# Kirk shift of the field peak in a drift region: an onset without its voltage term

## 1. Model and conventions

Device: n-type drift region of an LDMOS transistor.

- drift length $L$: 1 µm
- donor density $N_d$: 5 × 10¹⁶ cm⁻³
- voltage $V$ across the drift region: 20 V, the whole drain bias

Axis: $x=0$ at the source end (edge of the p body), $x=L$ at the n+ drain contact.

Signs: electrons drift towards $+x$, so the field vector points towards $-x$. $E\ge 0$ denotes its magnitude, and $J>0$ the magnitude of the current density. Hence

$$\int_0^L E\,dx = V .$$

Premises:

1. One-dimensional flow, uniform $N_d$, fully ionised donors.
2. Wherever $E>0$, electrons move at the saturated velocity $v_s$, and holes add no charge there.
3. A stretch with $E=0$ is neutral, carries the current and takes no voltage. The electron velocity in it is assumed to be at most $v_s$.
4. The p body and the n+ contact supply the charge on which the field ends. They take no voltage.
5. Raising the gate bias raises $J$ at fixed $V$.

Assumed parameters of the model semiconductor:

- relative permittivity 12, so $\varepsilon=\varepsilon_r\varepsilon_0$
- saturated velocity $v_s$ of 10⁷ cm/s
- thickness $h$ of the current-carrying layer, 0.3 µm
- ionisation coefficient $\alpha(E)=A\,e^{-B/E}$ with $A$ of 100 µm⁻¹ and $B$ of 250 V/µm

**Substrate current.** Channel electrons ionise; the carriers they create neither ionise further nor change the space charge. All created holes reach the substrate. Per unit device width,

$$I_{sub}=J\,h\,\Phi,\qquad \Phi=\int_0^L \alpha(E)\,dx .$$

**Kirk onset.** $J_K$ is the current density at which the field at the source end has fallen to zero, with the peak at the n+ contact.

**Task.** Find $J_K$, the peak field there and the substrate current there.

## 2. Attempt (WRONG: the onset comes out too low)

**(W1)** Saturated electrons carry the current:

$$n=\frac{J}{q v_s}.$$

**(W2)** Gauss's law for the field component along $+x$, which is $-E$, reads $d(-E)/dx=q(N_d-n)/\varepsilon$. So

$$\frac{dE}{dx}=\frac{q}{\varepsilon}\left(\frac{J}{q v_s}-N_d\right).$$

**(W3)** At the onset the field at the source end vanishes. A field vanishes when the net charge vanishes, so

$$\frac{J_K}{q v_s}-N_d=0 .$$

**(W4)** Therefore

$$J_K=q v_s N_d ,$$

which is 8.01 × 10⁴ A/cm², or 240 µA per µm of width.

**(W5)** With $E(0)=0$ the field is a triangle that rises to the contact. Its area is $V$, so its peak is $2\frac VL$, or 40.0 V/µm.

**(W6)** The triangle $E=2Vx/L^2$ gives, with $u=x/L$,

$$\Phi=A L\,G(b),\qquad G(b)=\int_0^1 e^{-b/u}\,du,\qquad b=\frac12\,\frac{BL}V.$$

Here $\Phi$ is 0.0240, and the substrate current at the supposed onset is 5.77 µA/µm.

**Wrong answer:** onset at 8.01 × 10⁴ A/cm², with a peak of 40.0 V/µm at the contact.

## 3. The symptom

Put (W4) back into (W2):

$$\frac{dE}{dx}=0 .$$

The field is flat. If it is also zero at $x=0$, it is zero everywhere, and

$$\int_0^L E\,dx=0 .$$

The drift region was to hold 20 V.

(W5) shows the same clash. A triangle with peak $2\frac VL$ needs the slope $2\frac V{L^2}$, here 40.0 V/µm². The current in (W4) gives the slope zero.

A second sign: (W4) does not contain $V$. At fixed $J$ the slope is fixed by (W2). While $E>0$ throughout the drift region, an added voltage $\Delta V$ therefore lifts the field by $\Delta V/L$ at every point, the source end included. More current is then needed to bring $E(0)$ to zero, so the onset must depend on $V$.

## 4. The faulty line

It is **(W3)**. Zero net charge means zero *slope* of the field, not zero field.

- (W1) and (W2) stand.
- (W4) is the current density of the flat field, a different event.
- The triangle in (W5) and (W6) belongs to the true onset, but is attached to the wrong current.

The missing condition is the voltage integral.

## 5. Mended derivation

### Field at any current density

By (W2) the slope is constant wherever $E>0$. Suppose first that $E>0$ inside the whole drift region. A straight line with mean value $V/L$ is

$$E(x)=\frac{V}{L}+\frac{q}{\varepsilon}\left(\frac{J}{q v_s}-N_d\right)\left(x-\frac L2\right).$$

Define the density that belongs to the voltage,

$$N_V=\frac{2\varepsilon V}{qL^2},$$

and the scaled excess charge

$$r=\frac{J/(q v_s)-N_d}{N_V}.$$

Then

$$E(x)=\frac VL\left[1+r\left(\frac{2x}{L}-1\right)\right],$$

$$E(0)=\frac VL(1-r),\qquad E(L)=\frac VL(1+r).$$

This form holds for $-1\le r\le 1$, where neither end value is negative.

### Three marks on the current axis

**Flat field**, $r=0$:

$$J_0=q v_s N_d,\qquad E=\frac VL .$$

The larger end value moves from the source end to the drain end here.

**Source end at zero**, $r=1$:

$$\boxed{J_K=q v_s\left(N_d+\frac{2\varepsilon V}{qL^2}\right)},\qquad E(L)=2\frac VL .$$

**Drain end at zero**, $r=-1$:

$$J_1=q v_s\,(N_d-N_V).$$

This mark exists at positive current if $N_d>N_V$. Here $N_V$ is 2.65 × 10¹⁶ cm⁻³, below $N_d$, so it does.

In terms of these marks,

$$r=\frac{J-J_0}{J_K-J_0}.$$

### Beyond the onset

For $r>1$ the straight line would give $E(0)<0$. By premise 3 a neutral stretch with $E=0$ forms at the source end instead. By the same premise the electron velocity there is at most $v_s$, so $n\ge J/(q v_s)>N_d$. Neutrality then requires holes of density $n-N_d$.

The voltage falls over the remaining length $\ell$. The slope is $2Vr/L^2$, so

$$V=\frac12\,\frac{2Vr}{L^2}\,\ell^2\quad\Rightarrow\quad \ell=\frac{L}{\sqrt r},$$

$$E(L)=2\frac V\ell=2\frac VL\sqrt r\;\ge\;2\frac VL .$$

So from $J_K$ upwards the field at the n+ contact is at least $2\frac VL$.

For $r<-1$ the mirror image holds. The triangle has its peak at the source end, $|r|$ replaces $r$, and the neutral stretch lies at the drain end. At $J\to0$ the peak is

$$E(0)=\sqrt{\frac{2qVN_d}{\varepsilon}} .$$

### The second rise of the substrate current

$\Phi$ depends on the set of field values, not on their order along $x$. Changing $r$ to $-r$ reflects the profile, so

$$\Phi(-r)=\Phi(r).$$

For $0<r<1$, differentiate under the integral and pair each point $x>L/2$ with $L-x$:

$$\frac{d\Phi}{dr}=\frac VL\int_{L/2}^{L}\left(\frac{2x}{L}-1\right)\Big[\alpha'(E(x))-\alpha'(E(L-x))\Big]dx .$$

The second derivative of the ionisation coefficient is

$$\alpha''(E)=\frac{AB}{E^4}\,(B-2E)\,e^{-B/E},$$

positive for $E<B/2$. The highest field in this range, $2\frac VL$, lies below $B/2$. Since $E(x)>E(L-x)$, the bracket is positive and $\Phi$ grows with $r$.

So the ratio $I_{sub}/(Jh)=\Phi$ has its minimum over $-1\le r\le1$ at the flat field:

$$\Phi(J_0)=A L\,e^{-BL/V}.$$

At $J_K$ it has grown to $A L\,G(b)$.

Now $I_{sub}=Jh\Phi$ itself, as the gate bias raises $J$:

- At $J=0$ it is zero. At $J_1$ it is positive: a first rise.
- At $J_0$ it is lower than at $J_1$: a fall.
- At $J_0$ the derivative of $\Phi$ is zero by symmetry, so $dI_{sub}/dJ=h\Phi>0$. The minimum therefore lies between $J_1$ and $J_0$.
- From $J_0$ to $J_K$ both $J$ and $\Phi$ grow: the second rise.

The second rise is thus under way at $J_0$. The Kirk onset $J_K$ marks the point where the source end has lost its field altogether.

### Values for the model device

| Mark | $J$ (A/cm²) | $E(0)$ (V/µm) | $E(L)$ (V/µm) | $\Phi$ | $I_{sub}$ (µA/µm) |
|---|---|---|---|---|---|
| $J\to0$ | 0 | 54.9 | 0 | 0.122 | 0 |
| $J_1$ | 3.76 × 10⁴ | 40.0 | 0 | 0.0240 | 2.71 |
| $J_0$ | 8.01 × 10⁴ | 20.0 | 20.0 | 3.73 × 10⁻⁴ | 0.0896 |
| $J_K$ | 1.23 × 10⁵ | 0 | 40.0 | 0.0240 | 8.83 |
| $2J_0$ | 1.60 × 10⁵ | 0 | 54.9 | 0.122 | 58.6 |

The last row mirrors the first. Where $E>0$, the net charge density is $-qN_d$ at $J=2J_0$, in place of $+qN_d$ at $J\to0$.

**Right answer:** onset at 1.23 × 10⁵ A/cm², with a peak of 40.0 V/µm at the n+ contact and a substrate current of 8.83 µA/µm.

## 6. Size of the error

**Current density.** The slip drops the term

$$J_K-J_0=q v_s N_V=\frac{2\varepsilon v_s V}{L^2},$$

which is 4.25 × 10⁴ A/cm². Relative to the true onset, the wrong one is low by

$$\frac{J_K-J_0}{J_K}=\frac{N_V}{N_d+N_V},$$

here 34.7 percent.

**Drain current per width.** The wrong onset is 240 µA/µm. The true one is 368 µA/µm.

**Field at the wrong onset.** The attempt claims zero at the source end and $2\frac VL$ at the contact. The model has $V/L$ at both ends. The claimed peak is twice the model's.

**Substrate current at the wrong onset.** The attempt claims 5.77 µA/µm. The model gives 0.0896 µA/µm. The claim is too high by the factor

$$\frac{\Phi(J_K)}{\Phi(J_0)}=G(b)\,e^{2b},$$

here 64.4.

**Doping chosen by the wrong formula.** Suppose the onset is to lie at the value of $J_K$ found above. Read through (W4), this calls for a donor density $N_d+N_V$, or 7.65 × 10¹⁶ cm⁻³, although $N_d$ already suffices. The price appears at low current. The source-end peak grows by the factor

$$\sqrt{\frac{N_d+N_V}{N_d}},$$

from 54.9 to 67.9 V/µm.

**When the slip does no harm.** As $V\to0$ at fixed $L$ and $N_d$, $N_V\to0$ and $J_K\to J_0$. The dropped term grows in proportion to $V$ and to $1/L^2$, and does not depend on the doping.

The voltage $V$ across the drift region is varied in the plot of the onset $J_K$, for drift lengths of 1 µm and 2 µm, with $N_d$ held at 5 × 10¹⁶ cm⁻³ and $v_s$ at 10⁷ cm/s. Both lines close in on the wrong onset $J_0$ towards low voltage and rise away from it as $V$ grows, the one for the shorter region four times as steeply.

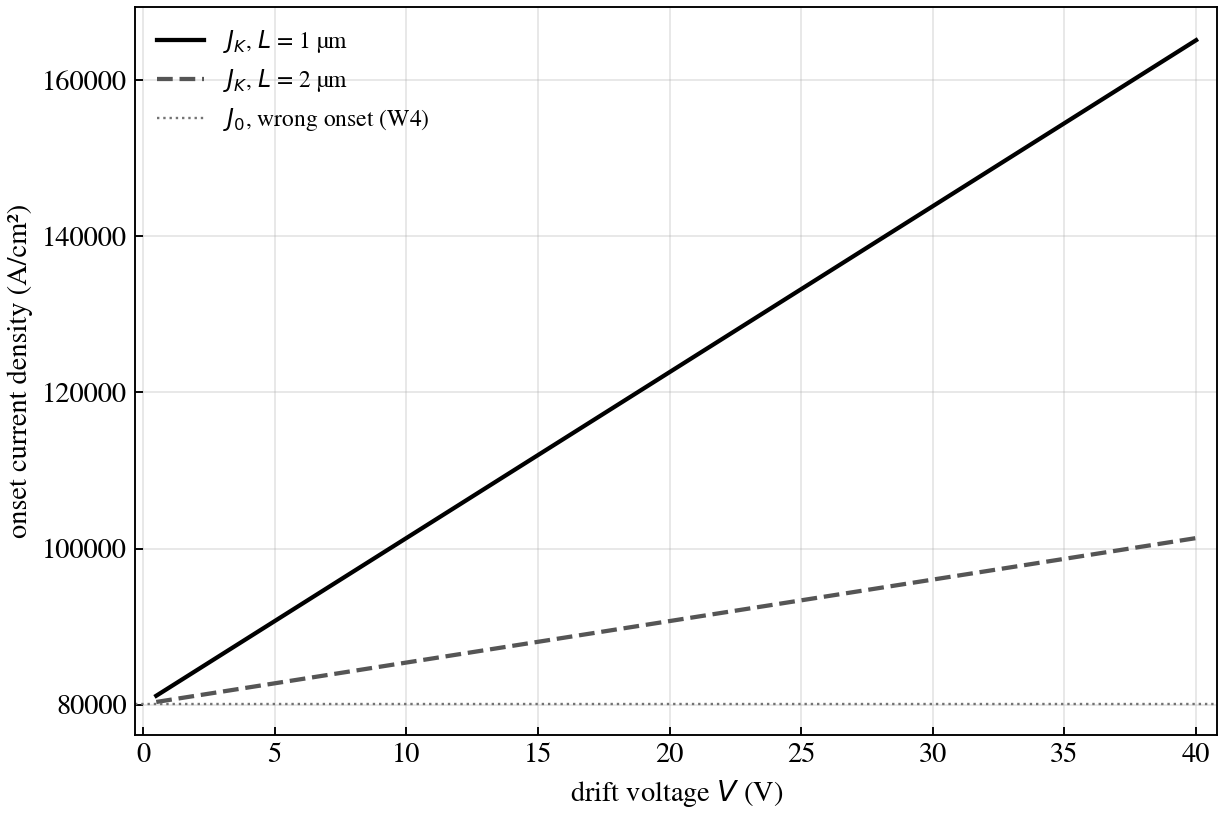

## 7. Check problems

**Problem 1.** The current density is held at 10⁵ A/cm². Below which drift voltage is part of the source end free of field?

*Answer.* Solve $J=J_K$ for the voltage:

$$V_K=\frac{qL^2}{2\varepsilon}\left(\frac{J}{q v_s}-N_d\right),$$

which is 9.36 V. Below it, $r>1$ and a neutral stretch exists at the source end. (W4) would call the source end field-free at every voltage for this current density, since it exceeds $J_0$.

**Problem 2.** The drift length is doubled at the same $V$ and $N_d$. Find the new onset and the relative error of the slip.

*Answer.* $N_V$ falls to a quarter. The onset is

$$J_K=q v_s\left(N_d+\frac{N_V}{4}\right),$$

or 9.07 × 10⁴ A/cm². The slip is now low by 11.7 percent.

**Problem 3.** Find the end fields and $\Phi$ midway between $J_0$ and $J_K$ for the original length.

*Answer.* Here $r=1/2$. The end fields are $\frac{1}{2}\frac VL$ and $\frac{3}{2}\frac VL$, or 10.0 and 30.0 V/µm. The integral gives a $\Phi$ of 0.00355, between the values at $J_0$ and at $J_K$.